# Pulsating instability threshold of a planar explosive front

## Result

A sharp planar crystallisation front advances at speed $v(T_i)$, set by its instantaneous temperature $T_i$. The amorphous material far ahead has the preheat temperature $T_0$. Steady motion has front temperature $T_f$ and speed $V=v(T_f)>0$. Define

$$Z=(T_f-T_0)\left.\frac{d\ln v}{dT}\right|_{T_f}\ge 0 .$$

Steady motion is linearly unstable to one-dimensional disturbances when

$$Z>Z_c=2+\sqrt5 ,$$

that is, above 4.24. For $0\le Z<Z_c$ no localised one-dimensional normal mode grows. At $Z_c$ a pair of oscillating modes becomes neutral, with angular frequency

$$\Omega_c\frac{V^2}{D},\qquad \Omega_c=\frac{1+\sqrt5}{8}\sqrt{2(1+\sqrt5)} ,$$

where $\Omega_c=$ 1.03 and $D$ is the thermal diffusivity.

The plot below shows the growth rate and angular frequency of the localised oscillating modes against $Z$, both in units of $V^2/D$. The growth rate rises through zero at $Z_c$, where the frequency is $\Omega_c$, so the instability sets in as a pulsation. Towards the right-hand edge, at $Z=3+2\sqrt2$, the frequency falls to zero while the growth rate stays positive.

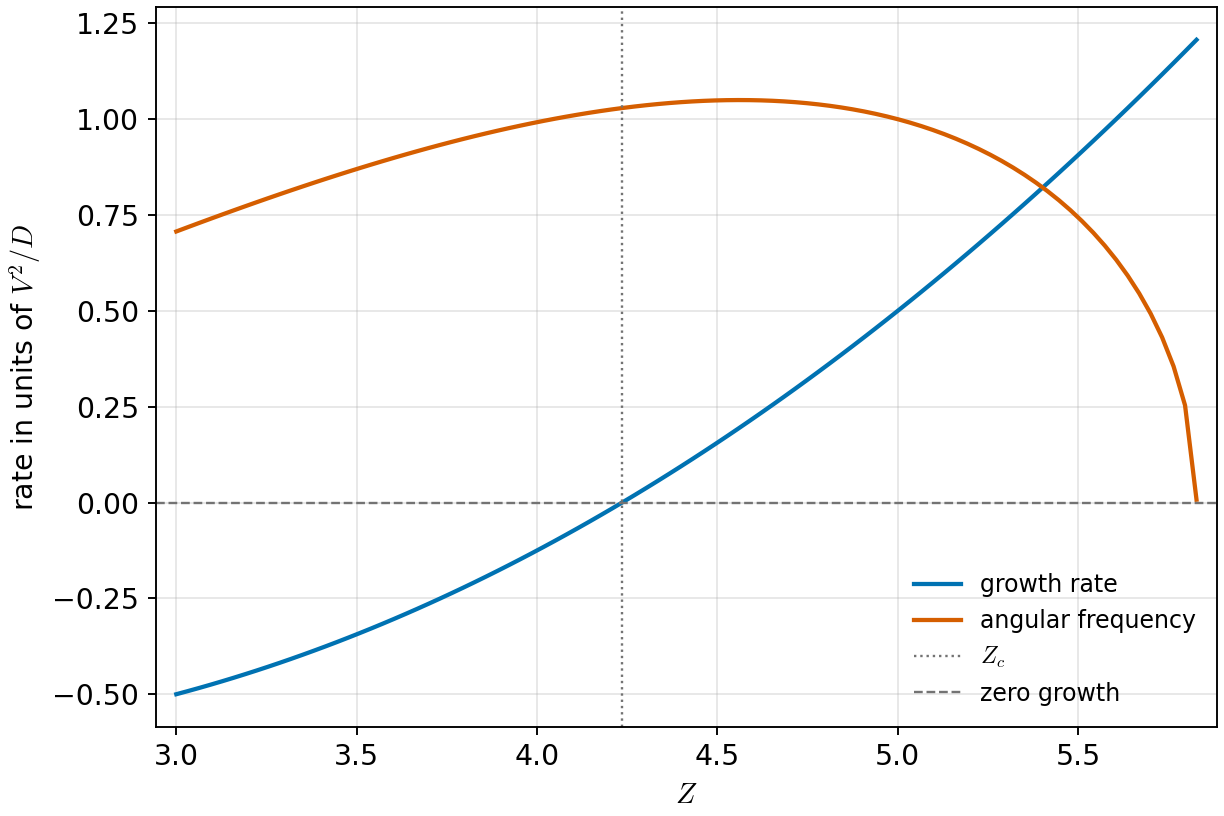

**Premises.** Both phases have the same constant conductivity $k$ and volumetric heat capacity $C$, with $D=k/C$. The latent heat per volume $L$ is constant, no heat is lost, and $v$ is differentiable at $T_f$.

## Three-amplitude model with numbers

Take a model amorphous semiconductor film with the Arrhenius law $v=v_0e^{-E_a/k_BT_i}$. The assumed parameters are $E_a=$ 0.9 eV, $v_0=$ 10000 m/s, $D=$ 0.01 cm²/s and a temperature rise $\Delta=L/C=$ 500 K. The energy balance gives $T_f=T_0+\Delta$, so

$$Z=\frac{E_a\Delta}{k_B(T_0+\Delta)^2},\qquad T_{0,c}=\sqrt{\frac{E_a\Delta}{k_BZ_c}}-\Delta .$$

Since $Z$ falls as $T_0$ rises, preheating above $T_{0,c}=$ 610 K leaves this model front with no growing one-dimensional localised mode. In the table, $\operatorname{Re}\omega$ is the growth rate in units of $V^2/D$.

| $T_0$ (K) | $T_f$ (K) | $V$ (m/s) | $Z$ | $\operatorname{Re}\omega$ | Oscillation |
|---|---|---|---|---|---|
| 500 | 1000 | 0.291 | 5.22 | 0.673 | grows |
| 600 | 1100 | 0.753 | 4.32 | 0.0453 | grows |
| 700 | 1200 | 1.66 | 3.63 | −0.294 | decays |
| 800 | 1300 | 3.24 | 3.09 | −0.476 | decays |

At threshold the model speed is 0.822 m/s. The period $2\pi D/(\Omega_cV^2)$ is 9.04 × 10⁻⁶ s, during which the steady front advances 7430 nm.

## Proof

**Steady front.** Let the front move towards $+x$ and let $\xi$ be the distance ahead of it. Measure length in $D/V$, time in $D/V^2$, and temperature by $u=(T-T_0)/\Delta$. With $s'$ the front speed divided by $V$,

$$u_t=u_{\xi\xi}+s'u_\xi,\qquad u_\xi(0^-)-u_\xi(0^+)=s' .$$

The second equation equates the heat conducted away to the latent heat released. For $s'=1$, the bounded profile that vanishes far ahead is

$$U=1\ (\xi<0),\qquad U=e^{-\xi}\ (\xi>0).$$

Hence $T_f-T_0=\Delta$.

**Disturbance.** Add $\phi(\xi)e^{\omega t}$ to $U$ and $we^{\omega t}$ to the speed. To first order,

$$\phi''+\phi'-\omega\phi=-wU' .$$

Set $r=\sqrt{1+4\omega}$ with $\operatorname{Re}r\ge0$, $p=(r-1)/2$ and $q=(r+1)/2$, so that $\omega=pq$. For $\omega\ne0$ the localised solution is

$$\phi=Ae^{p\xi}\ (\xi<0),\qquad \phi=Be^{-q\xi}-\frac w\omega e^{-\xi}\ (\xi>0),$$

with $\operatorname{Re}p>0$, or $\operatorname{Re}r>1$. Continuity, the heat balance and the kinetic law give

$$\begin{pmatrix}1&-1&1/\omega\\ p&q&-(1+1/\omega)\\ Z&0&-1\end{pmatrix}\begin{pmatrix}A\\B\\w\end{pmatrix}=0 .$$

The determinant is $-[r^2-(Z-1)r+Z]/(r+1)$. A nonzero disturbance therefore requires

$$r^2-(Z-1)r+Z=0,\qquad \omega=\frac{r^2-1}{4}.$$

**Threshold.** A growing mode has $\operatorname{Re}r^2>1$. With $\operatorname{Re}r\ge0$ this implies $\operatorname{Re}r>1$, so the mode is localised. The cases are:

- For $0\le Z\le1$, both roots have $\operatorname{Re}r\le0$. A root with $\operatorname{Re}r=0$ has $r^2\le0$, so no mode grows.
- For $1<Z<3+2\sqrt2$, the roots are complex conjugates with $\operatorname{Re}r=(Z-1)/2>0$, and

$$\operatorname{Re}\omega=\frac{Z^2-4Z-1}{8},\qquad |\operatorname{Im}\omega|=\frac{Z-1}{8}\sqrt{6Z-1-Z^2}.$$

- For $Z\ge3+2\sqrt2$, both roots are real. Their sum exceeds 2 and $(r_1-1)(r_2-1)=2$, so both exceed 1 and the disturbances grow.

The growth rate in the middle case changes sign at $Z^2-4Z-1=0$, whose positive root is $Z_c=2+\sqrt5$. There $\operatorname{Re}r=(1+\sqrt5)/2>1$, so the neutral modes are localised. Their frequency is $\Omega_c$, and $d\operatorname{Re}\omega/dZ=\sqrt5/4>0$: oscillations begin to grow as $Z$ increases through $Z_c$. ∎

## Comparison with the general statement

For any law satisfying the premises,

$$\frac{v(T_f+\Delta\,\delta u)}{V}=1+Z\,\delta u+o(\delta u).$$

The kinetic row of the matrix is therefore the same as for the Arrhenius model. The activation energy affects the linear threshold through $Z$ alone; the model and the general law share the value $2+\sqrt5$.